\section{Aliasing and egg-box error of the exchange energy on a uniform grid}

\subsection{Premises and conventions}

The functional is the exchange part of the local density approximation for a spin-unpolarised density,
\begin{equation}
E_x[n]=-C_x\int n^{4/3}\,d^3r,\qquad C_x=\frac34\left(\frac3\pi\right)^{1/3}\frac{e^2}{4\pi\varepsilon_0}.
\label{eq:lda}
\end{equation}
The density varies along $z$ alone,
\begin{equation}
n(z)=n_0\left[1+a\cos G(z-x_0)\right],\qquad 0<a<1,\qquad d=\frac{2\pi}{G},
\label{eq:density}
\end{equation}
where $x_0$ is a rigid shift. Energies refer to one period $d$ and a cross-section $A$. The grid points $z_j=jd/N$, $j=0,\dots,N-1$, with $N\ge2$, stay fixed while the density moves. The density is evaluated at these points without interpolation, so that
\begin{equation}
E_N(x_0)=-C_x\frac{Ad}{N}\sum_{j=0}^{N-1}n(z_j)^{4/3}.
\label{eq:gridsum}
\end{equation}
The integral \eqref{eq:lda} over a full period does not depend on $x_0$. Any dependence of $E_N$ on $x_0$ is therefore an error of the grid. With $\theta=Gz$, define
\begin{equation}
f(\theta)=(1+a\cos\theta)^{4/3}=\sum_{k=-\infty}^{\infty}c_k e^{ik\theta},\qquad
c_k=\frac1{2\pi}\int_0^{2\pi}f(\theta)e^{ik\theta}\,d\theta .
\label{eq:fourier}
\end{equation}
Since $f$ is real and even, $c_k=c_{-k}$ is real, and either sign in the exponent of the integral gives the same value. Since $a<1$, $f$ is smooth and the series converges absolutely, as do its derivatives.

\subsection{The aliasing identity}

At the grid points $\theta=2\pi j/N-Gx_0$. Inserting the series and exchanging the sums gives
\begin{equation}
\frac1N\sum_{j=0}^{N-1}f\!\left(\frac{2\pi j}{N}-Gx_0\right)
=\sum_k c_k e^{-ikGx_0}\,\frac1N\sum_{j=0}^{N-1}e^{2\pi ikj/N}.
\end{equation}
The inner average is a geometric sum. It equals 1 if $N$ divides $k$ and 0 otherwise. Thus $k=mN$ survives with integer $m$. The term $m=0$ is the exact average $c_0$, and pairing $m$ with $-m$ yields
\begin{equation}
\Delta E_N(x_0)\equiv E_N-E_x=-2\mathcal E\sum_{m=1}^{\infty}c_{mN}\cos(mNGx_0),\qquad
\mathcal E=C_xn_0^{4/3}Ad .
\label{eq:alias}
\end{equation}
The error has the period of the grid spacing, $d/N$. Its size is set by the Fourier coefficients at multiples of $N$.

\subsection{Fourier coefficients from the branch cut}

Continue $f$ to $\theta=x+iy$ with $y>0$, using the principal branch of the power. Then
\begin{equation}
1+a\cos\theta=1+a\cos x\cosh y-i\,a\sin x\sinh y .
\label{eq:cont}
\end{equation}
For $0\le x\le2\pi$ the imaginary part vanishes at $x=0,\pi,2\pi$. At $x=0$ and $2\pi$ the real part is positive. At $x=\pi$ it is $1-a\cosh y$, which is negative for $y>\kappa$, where
\begin{equation}
\kappa=\operatorname{arccosh}(1/a).
\end{equation}
The cut in this strip is therefore $\theta=\pi+is$, $s\ge\kappa$.

Close the interval $[0,2\pi]$ into a rectangle of height $Y$, with a detour around the cut. The vertical sides cancel because $f(\theta)e^{ik\theta}$ has period $2\pi$. On the top side the integrand is bounded by $(1+a\cosh Y)^{4/3}e^{-kY}$, which vanishes for $Y\to\infty$ if $k\ge2$. A small circle around the branch point contributes nothing in the limit, because $f$ vanishes there. By Cauchy's theorem the integral over $[0,2\pi]$ equals the upward integral along the right edge of the cut minus the upward integral along the left edge.

On the right edge $\sin x<0$, so the imaginary part in \eqref{eq:cont} is positive and $f=(a\cosh s-1)^{4/3}e^{4\pi i/3}$. On the left edge the phase is $e^{-4\pi i/3}$. The difference of the phases is $2i\sin(4\pi/3)=-i\sqrt3$. With $d\theta=i\,ds$ and $e^{ik\theta}=(-1)^ke^{-ks}$,
\begin{equation}
c_k=(-1)^k\frac{\sqrt3}{2\pi}\int_\kappa^\infty(a\cosh s-1)^{4/3}e^{-ks}\,ds,\qquad k\ge2 .
\label{eq:cut}
\end{equation}

Now set $s=\kappa+t$. Since $a\cosh\kappa=1$ and $a\sinh\kappa=\sqrt{1-a^2}\equiv q$, the addition theorem gives
\begin{equation}
a\cosh(\kappa+t)-1=\cosh t-1+q\sinh t .
\end{equation}
The substitution $t=u/k$ then takes a factor $k^{-1}$ from $dt$ and $k^{-4/3}$ from the power:
\begin{equation}
c_k=(-1)^k\frac{\sqrt3}{2\pi}\,k^{-7/3}e^{-k\kappa}B_k(q),
\label{eq:exact}
\end{equation}
\begin{equation}
B_k(q)=\int_0^\infty\left[k\left(\cosh\frac uk-1\right)+qk\sinh\frac uk\right]^{4/3}e^{-u}\,du .
\label{eq:B}
\end{equation}
No approximation has been made for $k\ge2$.

\subsection{Decay at fixed $a$ and at $a\to1$}

The bracket in \eqref{eq:B} has the expansion
\begin{equation}
qu+\frac{u^2}{2k}+\frac{qu^3}{6k^2}+\dots,
\label{eq:series}
\end{equation}
in which every term is non-negative and none grows with $k$. Hence $B_k(q)$ decreases with $k$. The integrand at $k=2$ is integrable, since its bracket to the power $4/3$ grows as $e^{2u/3}$ against the factor $e^{-u}$. It dominates the integrands at all larger $k$. By dominated convergence, at fixed $a<1$,
\begin{equation}
\lim_{k\to\infty}B_k(q)=q^{4/3}\int_0^\infty u^{4/3}e^{-u}\,du=(1-a^2)^{2/3}\,\Gamma(7/3),
\end{equation}
and therefore
\begin{equation}
c_k\sim(-1)^k\frac{\sqrt3\,\Gamma(7/3)}{2\pi}(1-a^2)^{2/3}\,k^{-7/3}e^{-k\kappa}.
\label{eq:asym}
\end{equation}
Because $B_k$ approaches its limit from above, the right-hand side of \eqref{eq:asym} is a lower bound to $|c_k|$ in magnitude.

The prefactor of \eqref{eq:asym} vanishes for $a\to1$, so this limit needs the second term of \eqref{eq:series}. Let $a\to1$ at fixed $k\ge2$. The left side of \eqref{eq:exact} converges because $f$ converges uniformly. The right side converges because the bracket is bounded by its value at $q=1$, namely $k(e^{u/k}-1)$. With $\kappa=q=0$ the bracket is $k(\cosh(u/k)-1)$. Its product with $k$ decreases to $u^2/2$ as $k$ grows, and dominated convergence gives
\begin{equation}
|c_k|\sim\frac{\sqrt3\,\Gamma(11/3)}{2\pi\,2^{4/3}}\,k^{-11/3}\qquad(a=1).
\label{eq:aone}
\end{equation}
The exponential is lost, and the power changes from $-7/3$ to $-11/3$.

For $a<1$, keeping either of the first two terms of \eqref{eq:series} gives a lower bound to $B_k$:
\begin{equation}
B_k(q)\ge\max\left\{q^{4/3}\Gamma(7/3),\;(2k)^{-4/3}\Gamma(11/3)\right\}.
\end{equation}
The two bounds are equal at
\begin{equation}
k_*=\frac1{2q}\left[\frac{\Gamma(11/3)}{\Gamma(7/3)}\right]^{3/4}.
\label{eq:kstar}
\end{equation}
This index grows without limit as $a\to1$. The asymptotic form \eqref{eq:asym} thus requires $k\gg k_*$, while \eqref{eq:exact} holds on both sides of $k_*$.

\subsection{Energy error and spurious force}

Let $w=e^{-N\kappa}$. Equation \eqref{eq:exact} and the decrease of $B_k$ with $k$ give
\begin{equation}
\frac{|c_{mN}|}{|c_N|}\le m^{-7/3}w^{m-1}.
\label{eq:ratio}
\end{equation}
The terms with $m\ge2$ in \eqref{eq:alias} therefore add up to at most the fraction
\begin{equation}
\rho_E=2^{-7/3}\frac{w}{1-w}
\label{eq:rhoE}
\end{equation}
of the first amplitude. This fraction tends to zero for $N\to\infty$ at fixed $a<1$, and the first alias gives
\begin{equation}
\Delta E_N(x_0)=-(-1)^N\frac{\sqrt3\,\Gamma(7/3)}{\pi}\,\mathcal E\,(1-a^2)^{2/3}N^{-7/3}e^{-N\kappa}
\left[\cos(NGx_0)+o(1)\right].
\label{eq:final}
\end{equation}

The force conjugate to the rigid shift is $F_N=-dE_N/dx_0$. Differentiating \eqref{eq:alias} term by term gives
\begin{equation}
F_N(x_0)=-2\mathcal E\,NG\sum_{m=1}^{\infty}m\,c_{mN}\sin(mNGx_0).
\label{eq:force}
\end{equation}
The exact force is zero, so all of $F_N$ is spurious. The amplitudes of the first alias are
\begin{equation}
\Delta E_{\rm amp}=2\mathcal E|c_N|,\qquad F_{\rm amp}=NG\,\Delta E_{\rm amp}.
\label{eq:amps}
\end{equation}
The extra factor $m$ in \eqref{eq:force} changes the bound on the remaining terms to $\rho_F=2^{-4/3}w/(1-w)$. The force thus decays with the same exponential as the energy, and its power of $N$ is $-4/3$ instead of $-7/3$.

\subsection{Illustration: the interlayer direction of graphite}

The model takes its geometry from graphite and its density from \eqref{eq:density}. The compiled lattice constants are $\ell=2.461$~\AA\ in the plane (300~K; Wikipedia) and $c=6.7076$~\AA\ along the stacking axis of AB graphite (297~K; Lebedeva, 2016). Two layers per $c$ give the period $d=c/2=3.354$~\AA. The cross-section is one in-plane hexagonal cell, $A=\sqrt3\,\ell^2/2$. The model assumes 8 electrons per layer in this cell, hence $n_0=8/(Ad)=0.455$~\AA$^{-3}$, and an assumed modulation $a=0.98$. The grid has $N=16$ points per period, a spacing of 0.210~\AA.

These inputs give $\kappa=0.202$, $q=0.199$ and $\mathcal E=65.4$~eV. The crossover index \eqref{eq:kstar} is $k_*=6.25$. Numerical integration of \eqref{eq:B} at $k=N$, inserted into \eqref{eq:exact} and \eqref{eq:amps}, yields
\begin{equation}
\Delta E_{\rm amp}=0.472\ \text{meV},\qquad
F_{\rm amp}=14.1\ \text{meV/\AA}
\end{equation}
per layer and in-plane cell. The higher aliases add at most 0.82\% to the energy amplitude and 1.6\% to the force amplitude. The asymptotic form \eqref{eq:asym} reproduces 65\% of $|c_N|$ at this $N$; the rest comes from the higher terms of \eqref{eq:series}. Doubling the number of grid points divides the energy amplitude by 155 and the force amplitude by 77.7. The two factors differ by 2 because $F_{\rm amp}/\Delta E_{\rm amp}=NG$ doubles with $N$. These values belong to the single-harmonic model density with the assumed $a$ and electron number.

The number of grid points $N$ is varied in the plot of $\Delta E_{\rm amp}$, drawn as a continuous function of $N$ at fixed $\mathcal E=65.4$ eV. At the smallest $N$ the full amplitude for $a=0.98$ lies close to that for $a=1$ and well above its asymptotic form \eqref{eq:asym}. Beyond $k_*$ it falls increasingly below the power-law decay of $a=1$ and approaches the asymptotic form from above.

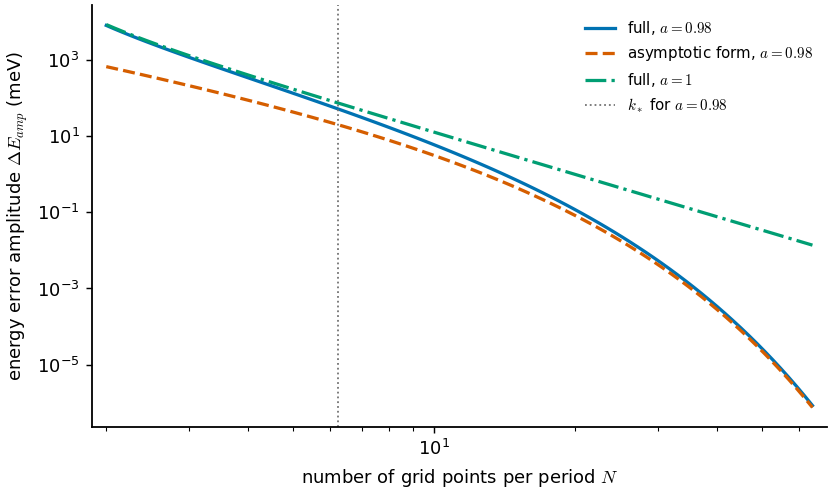

